# Sidewall ion flux from a narrow angular spread

The ions that strike a vertical trench wall are those whose flight is tilted towards it. For a Gaussian in-plane angle with small standard deviation $s$ (in radians) and a vertical ion flux $J$ at the opening, a wall point at depth $z$ below an opening of width $w$ receives

$$
\Gamma(z)=\frac{J s}{\sqrt{2\pi}}\left[1-\exp\!\left(-\frac{w^2}{2s^2z^2}\right)\right].
$$

The factor in front is $J$ times the tilt towards one wall, averaged over all ions with those tilted away counted as zero. The bracket accounts for the shadow of the opposite edge of the opening. Both are derived below, with the first correction in $s$.

## Premises and conventions

**Geometry.** The trench is infinitely long along $y$. Its walls are the planes $x=0$ and $x=w$. Depth $z$ is measured downwards from the opening plane $z=0$. If a mask with vertical walls flush with the trench bounds the opening, $z=0$ is the top of the mask.

**Source.** Ions cross the opening plane downwards, uniformly in $x$ and $y$. $J$ is the number crossing unit horizontal area per unit time.

**Flight.** No force acts on an ion below the opening plane, and it meets no gas molecule there. It moves in a straight line until its first impact.

**Counting.** $\Gamma$ is the number of first impacts per unit wall area and unit time. Impacts after a reflection are not included.

**Angle.** An ion with velocity $(u_x,u_y,u_z)$, where $u_z>0$ points down, has the in-plane angle $\theta$ defined by

$$
\tan\theta=\frac{u_x}{u_z},\qquad |\theta|<\frac{\pi}{2}.
$$

This is the angle of the path projected on the $xz$ plane. It differs from the polar angle to the vertical when $u_y\neq0$.

**Distribution.** The part of the vertical flux with in-plane angle between $\theta$ and $\theta+d\theta$ is $J\,g(\theta)\,d\theta$, with

$$
g(\theta)=\frac{1}{s\sqrt{2\pi}}\,e^{-\theta^2/2s^2}.
$$

The distribution is thus weighted by flux through a horizontal plane, not by ion density.

A Gaussian has tails beyond $\pm\pi/2$, which no downward-moving ion can fill. Their total weight is $\operatorname{erfc}\!\big(\pi/(2\sqrt2\,s)\big)$. Since $\operatorname{erfc}(x)\le e^{-x^2}$ for $x\ge0$, this weight is at most $e^{-\pi^2/8s^2}$, which vanishes faster than any power of $s$ as $s\to0$. Cutting off the tails therefore changes no term of the expansion in $s$ used below.

## Step 1: from horizontal flux to wall flux

Take the wall at $x=w$. Ions with $\theta>0$ move towards it. The wall at $x=0$ receives the same flux, because $g(\theta)=g(-\theta)$.

Consider ions with angle in $d\theta$ that enter through a strip of the opening between $x_0$ and $x_0+dx_0$. Per unit length along $y$ they arrive at the rate

$$
J\,g(\theta)\,d\theta\,dx_0 .
$$

A path starting at $x_0$ obeys $x=x_0+z\tan\theta$, so it meets the wall at

$$
z=\frac{w-x_0}{\tan\theta}.
$$

At fixed $\theta$, the entry strip of width $dx_0$ is mapped onto a wall strip of height

$$
|dz|=\frac{dx_0}{\tan\theta}.
$$

Motion along $y$ shifts the impact points along the trench. Source and trench are both uniform in $y$, so this shift leaves the rate per unit length unchanged.

Dividing the rate by the height of the wall strip gives the contribution to the wall flux:

$$
d\Gamma=\frac{J\,g(\theta)\,d\theta\,dx_0}{dx_0/\tan\theta}=J\,\tan\theta\;g(\theta)\,d\theta .
$$

The factor $\tan\theta$ is the ratio $u_x/u_z$ of the velocity normal to the wall to the velocity normal to the opening.

## Step 2: the angles that reach depth $z$

Trace the path back from the wall point $(w,z)$. It crossed the opening plane at

$$
x_0=w-z\tan\theta .
$$

The ion came through the opening if $0<x_0<w$, that is, if

$$
0<\tan\theta<\frac{w}{z}.
$$

Between the opening and the wall point, $x$ rises steadily from $x_0$ to $w$. The path therefore stays between the two vertical walls, and no further condition arises. Summing the contributions of Step 1 gives

$$
\Gamma(z)=J\int_0^{\arctan(w/z)}\tan\theta\;g(\theta)\,d\theta .
$$

## Step 3: the integral for small $s$

Measure the angle in units of its standard deviation, $\theta=s v$, and define

$$
a=\frac{w}{s z}.
$$

This number compares the opening's angular width, seen from the wall point, with the spread of the ions. The integral becomes

$$
\Gamma(z)=\frac{J}{\sqrt{2\pi}}\int_0^{b}\tan(sv)\,e^{-v^2/2}\,dv,\qquad b=\frac{\arctan(sa)}{s}.
$$

Now let $s\to0$ at fixed $a$. The integrand and the upper limit have the expansions

$$
\tan(sv)=sv+\frac{s^3v^3}{3}+O(s^5),\qquad b=a-\frac{s^2a^3}{3}+O(s^4).
$$

**Leading order.** Here $\tan(sv)$ is replaced by $sv$ and $b$ by $a$. Because $v\,e^{-v^2/2}$ is the derivative of $-e^{-v^2/2}$,

$$
\Gamma(z)\simeq\frac{Js}{\sqrt{2\pi}}\int_0^a v\,e^{-v^2/2}\,dv=\frac{Js}{\sqrt{2\pi}}\left(1-e^{-a^2/2}\right).
$$

Inserting $a=w/(sz)$ gives the formula stated at the top.

**First correction.** Two terms contribute at relative order $s^2$. The cubic term of the tangent needs the integral

$$
\int_0^a v^3e^{-v^2/2}\,dv=2-(2+a^2)\,e^{-a^2/2},
$$

which follows from integration by parts. The shift of the upper limit by $-s^2a^3/3$ multiplies the leading integrand at $v=a$, which is $a\,e^{-a^2/2}$. Together,

$$
\Gamma(z)=\frac{Js}{\sqrt{2\pi}}\left\{1-e^{-a^2/2}+\frac{s^2}{3}\left[2-(2+a^2+a^4)\,e^{-a^2/2}\right]+O(s^4)\right\}.
$$

**Gaussian slope.** Suppose that the slope $t=\tan\theta$, rather than $\theta$, is Gaussian with standard deviation $s$ and density

$$
p(t)=\frac{1}{s\sqrt{2\pi}}\,e^{-t^2/2s^2}.
$$

Steps 1 and 2 then give

$$
\Gamma(z)=J\int_0^{w/z}t\,p(t)\,dt=\frac{Js}{\sqrt{2\pi}}\left[1-\exp\!\left(-\frac{w^2}{2s^2z^2}\right)\right]
$$

with no small-angle step, for every $z>0$. The sections below use this Gaussian slope.

## Step 4: check by counting ions

The wall flux must agree with the number of ions removed from the beam. An ion with slope $t>0$ strikes the wall at $x=w$ above depth $d$ if it enters at $x_0>w-td$. The entry points that satisfy this fill a length $td$ if $t<w/d$, and the full width $w$ otherwise. Per unit trench length, the rate of impacts on this wall above depth $d$ is therefore

$$
N(d)=J\int_0^{w/d}t\,d\;p(t)\,dt+J\int_{w/d}^{\infty}w\,p(t)\,dt .
$$

Both integrals are elementary or error functions:

$$
N(d)=\frac{J s d}{\sqrt{2\pi}}\left[1-e^{-w^2/2s^2d^2}\right]+\frac{Jw}{2}\operatorname{erfc}\!\left(\frac{w}{\sqrt2\,s d}\right).
$$

Differentiate with respect to $d$. The derivative of the exponential in the first term gives

$$
-\frac{Jw^2}{\sqrt{2\pi}\,s\,d^2}\,e^{-w^2/2s^2d^2},
$$

and the derivative of the error function gives the same expression with a plus sign. They cancel, which leaves

$$
\frac{dN}{dd}=\frac{Js}{\sqrt{2\pi}}\left[1-e^{-w^2/2s^2d^2}\right]=\Gamma(d).
$$

The floor closes the balance. A floor point $x$ at depth $d$ is reached by slopes between $(x-w)/d$ and $x/d$, so its flux is

$$
\Gamma_{\rm floor}(x)=\frac J2\left[\operatorname{erf}\!\left(\frac{x}{\sqrt2\,sd}\right)+\operatorname{erf}\!\left(\frac{w-x}{\sqrt2\,sd}\right)\right].
$$

Every ion that enters strikes one of the two walls or the floor, hence

$$
2N(d)+\int_0^w\Gamma_{\rm floor}(x)\,dx=Jw .
$$

For $d\to\infty$ the first term of $N$ vanishes and the error function term tends to $Jw/2$. Each wall then takes half of the ions.

## Step 5: what the formula implies

**Upper wall.** For $z\ll w/s$ the exponential vanishes and the flux approaches the plateau

$$
\Gamma_0=\frac{Js}{\sqrt{2\pi}} .
$$

It is proportional to the spread and does not depend on the width of the opening.

**Lower wall.** Write $q=w^2/(2s^2z^2)$. For $q>0$ the exponential obeys $q-q^2/2<1-e^{-q}<q$. For $z\gg w/s$, where $q$ is small, the flux therefore approaches

$$
\Gamma(z)\simeq\frac{J w^2}{2\sqrt{2\pi}\,s\,z^2},
$$

and this expression exceeds $\Gamma(z)$ by less than the fraction $q/2$ of itself. Here the flux falls as $1/z^2$, and a larger spread lowers it.

**Depth of half the plateau.** Setting $1-e^{-q}=1/2$ gives $q=\ln2$ and

$$
z_{1/2}=\frac{w}{s\sqrt{2\ln2}} .
$$

**Spread of greatest wall flux.** At fixed $z$, $w$ and $J$, use $dq/ds=-2q/s$:

$$
\frac{d\Gamma}{ds}=\frac{J}{\sqrt{2\pi}}\left[1-(1+2q)\,e^{-q}\right].
$$

This vanishes when $e^{q}=1+2q$. The function $e^q-1-2q$ is convex, is zero at $q=0$ and has slope $-1$ there, so it has one positive root $q_*$. Its value is 1.256. For $q>q_*$ (small $s$) the derivative is positive, and for $0<q<q_*$ it is negative. The flux at depth $z$ is thus greatest at

$$
s_*(z)=\frac{w}{z\sqrt{2q_*}} .
$$

A rise in $s$ increases the flux where $s<s_*(z)$ and decreases it where $s>s_*(z)$.

## Numerical illustration: SF$_x^+$ ions in a deep silicon trench

**Spread of the ions.** Take a model beam of singly charged SF$_x^+$ ions of several masses $m$. Each ion reaches the opening with the vertical kinetic energy $eV$ gained in a constant sheath drop $V$, so $u_z=\sqrt{2eV/m}$. Its velocity $u_x$ is Gaussian with mean zero and variance $k_BT_i/m$, where $T_i$ is the transverse ion temperature. The slope $t=u_x/u_z$ is then Gaussian with

$$
s=\frac{\sqrt{k_BT_i/m}}{\sqrt{2eV/m}}=\sqrt{\frac{k_BT_i}{2eV}} .
$$

The mass cancels. All SF$_x^+$ species in this model share one $s$, and the formula holds for their summed flux $J$.

**Inputs.** The assumed parameters are $k_BT_i=$ 0.05 eV, $V=$ 50 V and $J=$ 1.0 × 10¹⁶ cm⁻² s⁻¹. The trench is 2 µm wide and 100 µm deep, measured from the opening plane. The silicon enters through this geometry.

**Results.** The spread is $s=$ 0.0224 rad, or 1.28°. The plateau flux is $\Gamma_0=$ 8.92 × 10¹³ cm⁻² s⁻¹, which is 0.892 % of $J$. Half of the plateau is reached at $z_{1/2}=$ 76.0 µm.

| Depth $z$ (µm) | $\Gamma/\Gamma_0$ | $\Gamma$ (cm⁻² s⁻¹) | $s_*(z)$ (rad) |
|---|---|---|---|
| 30 | 0.988 | 8.82 × 10¹³ | 0.0421 |
| 60 | 0.671 | 5.98 × 10¹³ | 0.0210 |
| 100 | 0.330 | 2.94 × 10¹³ | 0.0126 |

The last row refers to the foot of the wall. There $s>s_*$, while at 30 µm $s<s_*$. A slightly lower sheath drop at the same $J$ and $T_i$ raises $s$. It therefore increases the wall flux at 30 µm and decreases it at the foot.

The curves of wall flux against depth cross, so that the sheath drop with the highest flux on the upper wall has the lowest at the foot. They are drawn for $V=$ 12.5, 50 and 200 V, with $w=$ 2 µm, $k_BT_i=$ 0.05 eV and $J=$ 1.0 × 10¹⁶ cm⁻² s⁻¹ held fixed.

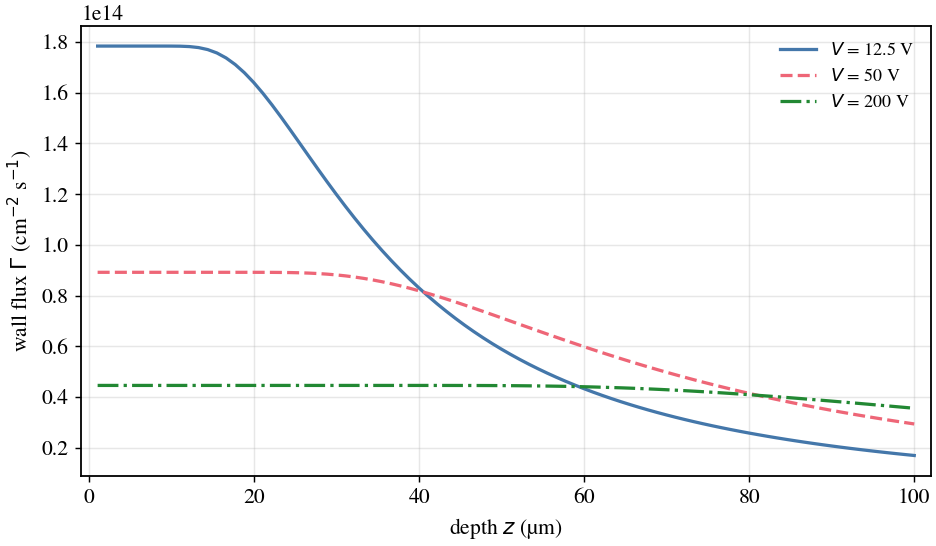

The balance of Step 4 gives the share of entering ions that strike the two walls, $2N/(Jw)$, as 66.5 %. The remaining 33.5 % reach the floor.

If the angle instead of the slope were Gaussian with the same $s$, the correction of Step 3 would change the flux at the foot of the wall by a relative amount of −1.5 × 10⁻⁴.